Dear colleague,

When you implant along a channelling direction, the implant can close its own channels: damage left by earlier ions can block later ones. The total number of channelled ions per unit area therefore approaches a ceiling if the crystal amorphises quickly enough. I derive this ceiling for two damage laws, the Gibbons overlap law and the direct-impact, defect-stimulated law, and then put numbers to it for a model of arsenic in silicon.

\paragraph{Premises and conventions.}
The beam is parallel to the surface normal. The dose $\phi$ is the number of ions delivered per unit surface area up to a given moment, and $\Phi$ is the dose at which you stop. I use five premises.

(i) The impact points are independent of each other and uniformly distributed. The irradiated area is large enough for area fractions to equal probabilities.

(ii) One thin layer decides whether an ion enters a channel. Each point of this layer is either crystalline or amorphous. The amorphous area fraction is $f(\phi)$, with $f(0)=0$, and an amorphous point stays amorphous.

(iii) An ion that strikes a crystalline point channels with probability $p_0$, where $0<p_0<1$, whatever damage that point has already received. An ion that strikes an amorphous point does not channel.

(iv) An ion is counted as channelled when it passes the layer in a channel. If it leaves the channel at greater depth, it remains in the count.

(v) Channelled and unchannelled ions contribute equally to the damage of the layer, so that $f$ is a function of the total dose. I relax this premise further on.

\paragraph{The channelled dose as a mean waiting dose.}
A new impact point is independent of the earlier ones, so it is crystalline with probability $1-f(\phi)$. By premise (iii) the ion then channels with probability $p_0$. The product is the local channelling probability,
\begin{equation}
p(\phi)=p_0\,[1-f(\phi)] .
\label{eq:p}
\end{equation}
Among the $d\phi$ ions per unit area that arrive between $\phi$ and $\phi+d\phi$, the expected number that channel is $p(\phi)\,d\phi$. The channelled dose at the end of the implant is the sum of these contributions,
\begin{equation}
N(\Phi)=p_0\int_0^{\Phi}[1-f(\phi)]\,d\phi .
\label{eq:N}
\end{equation}
Its saturated value $N_\infty$ is the limit $\Phi\to\infty$, provided that the integral converges.

The integral has a direct meaning. Choose a point of the layer at random and let $D$ be the dose at which it turns amorphous. The point is still crystalline at dose $\phi$ precisely when $D>\phi$, so $1-f(\phi)$ is the probability of $D>\phi$. Let $\theta(D-\phi)$ be one for $D>\phi$ and zero otherwise. Then
\begin{equation}
D=\int_0^\infty \theta(D-\phi)\,d\phi .
\label{eq:D}
\end{equation}
Average both sides over the points. The integrand is nonnegative, so the average and the integral may be exchanged by Tonelli's theorem, and the average of $\theta(D-\phi)$ is $1-f(\phi)$. Hence
\begin{equation}
N_\infty=p_0\,\langle D\rangle .
\label{eq:mean}
\end{equation}
The saturated channelled dose is the virgin channelling probability times the mean dose that a point survives. It is finite if and only if this mean is finite. What remains is to find $\langle D\rangle$ for each damage law.

\paragraph{The Gibbons overlap law.}
Here each ion leaves a damaged footprint of area $A$ in the layer. A point turns amorphous when it has been covered by $m+1$ footprints, with $m=0,1,2,\dots$ In this convention $m$ counts the overlaps after the first covering, and $m=0$ means that a single ion suffices.

To find the distribution of coverings, let $n$ ions fall on a total area $n/\phi$. One ion covers a chosen point with probability $A\phi/n=u/n$, where $u=A\phi$. The probability of exactly $k$ coverings is binomial,
\begin{equation}
P_k=\frac{n(n-1)\cdots(n-k+1)}{k!}\left(\frac{u}{n}\right)^{k}
\left(1-\frac{u}{n}\right)^{n-k} .
\label{eq:binom}
\end{equation}
Let $n\to\infty$ at fixed $\phi$ and $k$. The product $n(n-1)\cdots(n-k+1)$ divided by $n^k$ tends to one, $(1-u/n)^n$ tends to $e^{-u}$, and $(1-u/n)^{-k}$ tends to one. This gives the Poisson distribution $P_k=e^{-u}u^k/k!$.

A point is still crystalline if it has been covered at most $m$ times. Therefore
\begin{equation}
1-f(\phi)=e^{-A\phi}\sum_{k=0}^{m}\frac{(A\phi)^k}{k!} .
\label{eq:gibbons}
\end{equation}
Insert this in (\ref{eq:N}) with $\Phi\to\infty$ and change the variable to $u=A\phi$, so that $d\phi=du/A$. The sum is finite and can be integrated term by term. Each term needs
\begin{equation}
I_k=\int_0^\infty \frac{u^k}{k!}\,e^{-u}\,du .
\label{eq:Ik}
\end{equation}
For $k\ge1$, integration by parts gives
\begin{equation}
I_k=\left[-\frac{u^k}{k!}e^{-u}\right]_0^\infty
+\int_0^\infty\frac{u^{k-1}}{(k-1)!}\,e^{-u}\,du=I_{k-1},
\label{eq:parts}
\end{equation}
because the bracket vanishes at both ends. Since $I_0=1$, every $I_k$ equals one. There are $m+1$ terms, and the result is
\begin{equation}
N_\infty=\frac{p_0\,(m+1)}{A} .
\label{eq:Ngib}
\end{equation}
In the language of (\ref{eq:mean}), a point waits on average a dose $1/A$ for each covering and needs $m+1$ of them.

For a finite implant you need the integral up to $U=A\Phi$. Define
\begin{equation}
G_m(u)=e^{-u}\sum_{k=0}^{m}(m+1-k)\,\frac{u^k}{k!} .
\label{eq:G}
\end{equation}
Differentiating the exponential produces $-G_m$. Differentiating the powers and shifting the index by one produces $e^{-u}\sum_{k=0}^{m}(m-k)u^k/k!$, in which the term $k=m$ vanishes. In the sum of the two, the coefficient of $u^k/k!$ is $-(m+1-k)+(m-k)=-1$. Thus
\begin{equation}
\frac{dG_m}{du}=-e^{-u}\sum_{k=0}^{m}\frac{u^k}{k!} ,
\label{eq:dG}
\end{equation}
which is minus the crystalline fraction. With $G_m(0)=m+1$ it follows that
\begin{equation}
N(\Phi)=\frac{p_0}{A}\left[\,m+1-G_m(A\Phi)\right] .
\label{eq:Ngibfin}
\end{equation}
The function $G_m$ tends to zero at large argument, which returns (\ref{eq:Ngib}).

\paragraph{The direct-impact, defect-stimulated law.}
This law has two routes to the amorphous state. During $d\phi$, a crystalline point is converted by a direct impact with probability $\sigma_a\,d\phi$. It is converted by stimulated growth of existing amorphous material with probability $\sigma_s f\,d\phi$. Both cross sections are positive areas, and the proportionality to the mean fraction $f$ is a premise of the law. The converted area comes from the crystalline fraction, so
\begin{equation}
\frac{df}{d\phi}=(1-f)\,(\sigma_a+\sigma_s f) ,\qquad f(0)=0 .
\label{eq:rate}
\end{equation}

The saturated dose follows without solving for $f(\phi)$. As long as $f<1$, the right-hand side of (\ref{eq:rate}) is positive and $f$ increases. To see that it tends to one, compute
\begin{equation}
\frac{d}{d\phi}\left[(1-f)\,e^{\sigma_a\phi}\right]
=-\sigma_s f(1-f)\,e^{\sigma_a\phi}\le 0 .
\label{eq:bound}
\end{equation}
The bracket starts at one, hence $1-f\le e^{-\sigma_a\phi}$, and $f\to1$ as $\phi\to\infty$. We may therefore use $f$ as the integration variable. Equation (\ref{eq:rate}) gives $(1-f)\,d\phi=df/(\sigma_a+\sigma_s f)$: the factor that closes the channels is the same factor that slows the amorphisation, and it cancels. Thus
\begin{equation}
N_\infty=p_0\int_0^1\frac{df}{\sigma_a+\sigma_s f}
=\frac{p_0}{\sigma_s}\,\ln\!\left(1+\frac{\sigma_s}{\sigma_a}\right) .
\label{eq:Nstim}
\end{equation}

For the course of the implant we do need $f(\phi)$. Let $\sigma=\sigma_a+\sigma_s$. Partial fractions give
\begin{equation}
\frac{1}{(1-f)(\sigma_a+\sigma_s f)}
=\frac{1}{\sigma}\left[\frac{1}{1-f}+\frac{\sigma_s}{\sigma_a+\sigma_s f}\right] ,
\label{eq:pf}
\end{equation}
as you can check by bringing the right-hand side to a common denominator. Integrating from zero to $f$ yields
\begin{equation}
\ln\frac{\sigma_a+\sigma_s f}{\sigma_a(1-f)}=\sigma\phi .
\label{eq:log}
\end{equation}
Exponentiate and solve the resulting linear equation for $f$:
\begin{equation}
1-f(\phi)=\frac{\sigma}{\sigma_s+\sigma_a e^{\sigma\phi}} .
\label{eq:fstim}
\end{equation}
With the upper limit $f(\Phi)$ instead of one, the integral in (\ref{eq:Nstim}) is $\sigma_s^{-1}\ln[1+\sigma_s f(\Phi)/\sigma_a]$. By (\ref{eq:log}) the argument of this logarithm equals $[1-f(\Phi)]e^{\sigma\Phi}$. With (\ref{eq:fstim}) this becomes
\begin{equation}
N(\Phi)=\frac{p_0}{\sigma_s}\,
\ln\frac{\sigma}{\sigma_a+\sigma_s e^{-\sigma\Phi}} .
\label{eq:Nstimfin}
\end{equation}

\paragraph{How the two results are related.}
Write $r=\sigma_s/\sigma_a$. The ceiling (\ref{eq:Nstim}) is $p_0/\sigma_a$ times the factor
\begin{equation}
\frac{\ln(1+r)}{r}=\int_0^1\frac{dt}{1+rt} .
\label{eq:factor}
\end{equation}
The integrand decreases with $r$ for every $t>0$, so stimulated growth lowers the ceiling at fixed $\sigma_a$. As $r\to0$ the factor tends to one and $N_\infty\to p_0/\sigma_a$. This is the overlap result (\ref{eq:Ngib}) for $m=0$ and $A=\sigma_a$, as it must be, since both laws then describe amorphisation by single impacts.

To compare the laws on equal terms, fix the dose $\phi_{1/2}$ at which half of the layer is amorphous. For the stimulated law, set (\ref{eq:fstim}) equal to one half. Then $\sigma_a e^{\sigma\phi}=2\sigma-\sigma_s=2\sigma_a+\sigma_s$, and
\begin{equation}
\phi_{1/2}=\frac{\ln(2+r)}{\sigma} .
\label{eq:half}
\end{equation}
For the overlap law, $\phi_{1/2}=u_m/A$, where $u_m$ is the root of $e^{-u}\sum_{k=0}^{m}u^k/k!=1/2$. The root is unique, because by (\ref{eq:gibbons}) the left-hand side has the derivative $-e^{-u}u^m/m!$ and falls from one to zero. A known half-amorphous dose thus fixes $A=u_m/\phi_{1/2}$ once $m$ is chosen.

\paragraph{What your dose series can tell you.}
Equation (\ref{eq:N}) gives $dN/d\Phi=p_0$ at $\Phi=0$ for either law. The initial slope of the channelled dose therefore yields $p_0$, and the plateau divided by this slope yields $\langle D\rangle$ without a choice of damage law. The initial curvature distinguishes the stimulated law from the overlap law with $m\ge1$. It is
\begin{equation}
\left.\frac{d^2N}{d\Phi^2}\right|_{0}=-p_0\left.\frac{df}{d\phi}\right|_{0} .
\label{eq:curv}
\end{equation}
For the overlap law $df/d\phi=A\,e^{-A\phi}(A\phi)^m/m!$, so the curvature vanishes for $m\ge1$ and equals $-p_0A$ for $m=0$. For the stimulated law it equals $-p_0\sigma_a$.

You may also ask what dose brings the channelled dose to within a fraction $\varepsilon$ of its ceiling, with $0<\varepsilon<1$. For the stimulated law, subtract (\ref{eq:Nstimfin}) from (\ref{eq:Nstim}):
\begin{equation}
N_\infty-N(\Phi)=\frac{p_0}{\sigma_s}\ln\!\left(1+r\,e^{-\sigma\Phi}\right) .
\label{eq:deficit}
\end{equation}
Set this equal to $\varepsilon N_\infty$ and solve for the dose:
\begin{equation}
\Phi_\varepsilon=\frac{1}{\sigma}\,\ln\frac{r}{(1+r)^{\varepsilon}-1} .
\label{eq:Phieps}
\end{equation}

\paragraph{If channelled ions damage the layer less.}
Replace premise (v) by the following one. A channelled ion counts in the damage law as a fraction $\eta$ of an unchannelled ion, with $0\le\eta\le1$. The law keeps its form, but its variable is now the effective dose $\psi$, and $A$, $\sigma_a$ and $\sigma_s$ refer to unchannelled ions. Since a fraction $p_0(1-f)$ of the ions channels,
\begin{equation}
d\psi=[1-q(1-f)]\,d\phi ,\qquad q=(1-\eta)\,p_0 .
\label{eq:psi}
\end{equation}
The bracket is at least $1-q>0$, so $\psi$ grows without limit together with $\phi$. The new ceiling is
\begin{equation}
N_\infty^{(\eta)}=p_0\int_0^\infty\frac{1-f(\psi)}{1-q\,[1-f(\psi)]}\,d\psi .
\label{eq:Neta}
\end{equation}
The denominator lies between $1-q$ and one. For both laws this gives
\begin{equation}
N_\infty\le N_\infty^{(\eta)}\le\frac{N_\infty}{1-q} ,
\label{eq:sandwich}
\end{equation}
where $N_\infty$ is the earlier result. The dose still saturates, at a ceiling that is raised by at most the factor $1/(1-q)$.

For the stimulated law the integral can be done. Using $f$ as the variable again, we have
\begin{equation}
N_\infty^{(\eta)}=p_0\int_0^1\frac{df}{(\sigma_a+\sigma_s f)(1-q+qf)}
=p_0\,\frac{\ln(1+r)+\ln(1-q)}{\sigma_s(1-q)-\sigma_a q} .
\label{eq:Netastim}
\end{equation}
The second form follows by writing the integrand as the difference of $\sigma_s/(\sigma_a+\sigma_s f)$ and $q/(1-q+qf)$, divided by $\sigma_s(1-q)-\sigma_a q$. It requires this divisor to be nonzero. For $q=0$ it reduces to (\ref{eq:Nstim}).

\paragraph{Arsenic into silicon along the surface normal.}
Consider a model of this implant at 300 K. The formulas contain no temperature; in the model it acts through the values of the parameters. I take an assumed virgin channelling probability $p_0=$ 0.4 and assumed cross sections $\sigma_a=$ 0.5 nm$^2$ and $\sigma_s=$ 2 nm$^2$. The numbers below are therefore properties of the model.

The ratio of the cross sections is $r=$ 4.0, and (\ref{eq:half}) gives a half-amorphous dose of 7.17 × 10¹³ cm$^{-2}$. The ceiling (\ref{eq:Nstim}) is
\begin{center}
$N_\infty=$ 3.22 × 10¹³ cm$^{-2}$ (stimulated law).
\end{center}
For comparison, take the overlap law with an assumed $m=1$ and the same half-amorphous dose. The root of $(1+u)e^{-u}=1/2$ is $u_1=$ 1.68, which fixes $A=$ 2.34 nm$^2$. Equation (\ref{eq:Ngib}) then gives
\begin{center}
$N_\infty=$ 3.42 × 10¹³ cm$^{-2}$ (overlap law, $m=1$).
\end{center}
The overlap ceiling is 1.06 times the stimulated one. Equations (\ref{eq:Ngibfin}), (\ref{eq:fstim}) and (\ref{eq:Nstimfin}) give the course of the implant, with all doses in cm$^{-2}$:
\begin{center}
\begin{tabular}{cccc}
$\Phi$ & $f$, stimulated & $N$, stimulated & $N$, overlap \\
\hline
2 × 10¹³ & 0.115 & 7.56 × 10¹² & 7.77 × 10¹² \\
1 × 10¹⁴ & 0.691 & 2.65 × 10¹³ & 2.70 × 10¹³ \\
1 × 10¹⁵ & 1 & 3.22 × 10¹³ & 3.42 × 10¹³
\end{tabular}
\end{center}
At the largest dose both channelled doses have reached their ceilings to the figures printed. For the stimulated law, 3.22 \% of that implant has channelled, although the virgin crystal would accept 40 \% of the ions. By (\ref{eq:Phieps}) with $\varepsilon=$ 0.01, the channelled dose comes within this fraction of its ceiling at $\Phi_\varepsilon=$ 2.20 × 10¹⁴ cm$^{-2}$.

The plot below shows the channelled dose $N(\Phi)$ for both laws, with $p_0=$ 0.4, $\sigma_a=$ 0.5 nm$^2$, $\sigma_s=$ 2 nm$^2$ and, for the overlap law, $m=1$ and the same half-amorphous dose $\phi_{1/2}$. The two curves rise with the same initial slope and stay close together up to $\phi_{1/2}$. Beyond it they separate as each levels off at its own ceiling, marked by a horizontal line.

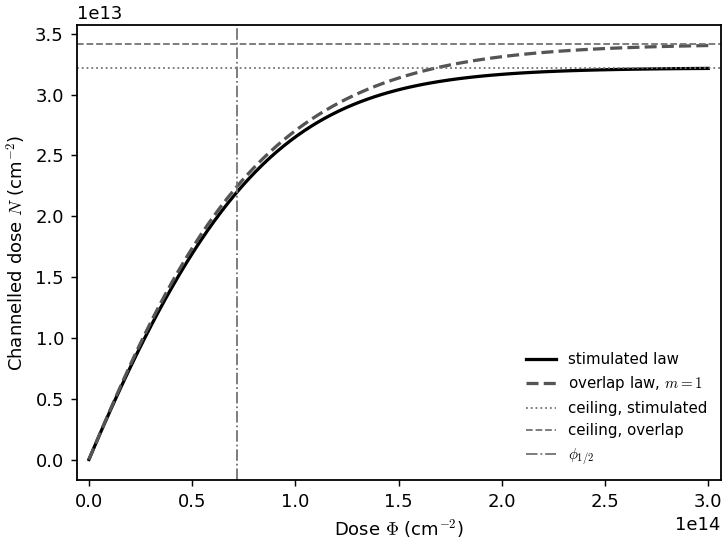

Finally, let a channelled ion do an assumed fraction $\eta=$ 0.5 of the damage of an unchannelled one, with the same cross sections now referred to unchannelled ions. Equation (\ref{eq:Netastim}) raises the stimulated ceiling to 3.70 × 10¹³ cm$^{-2}$, below the upper bound of 4.02 × 10¹³ cm$^{-2}$ from (\ref{eq:sandwich}).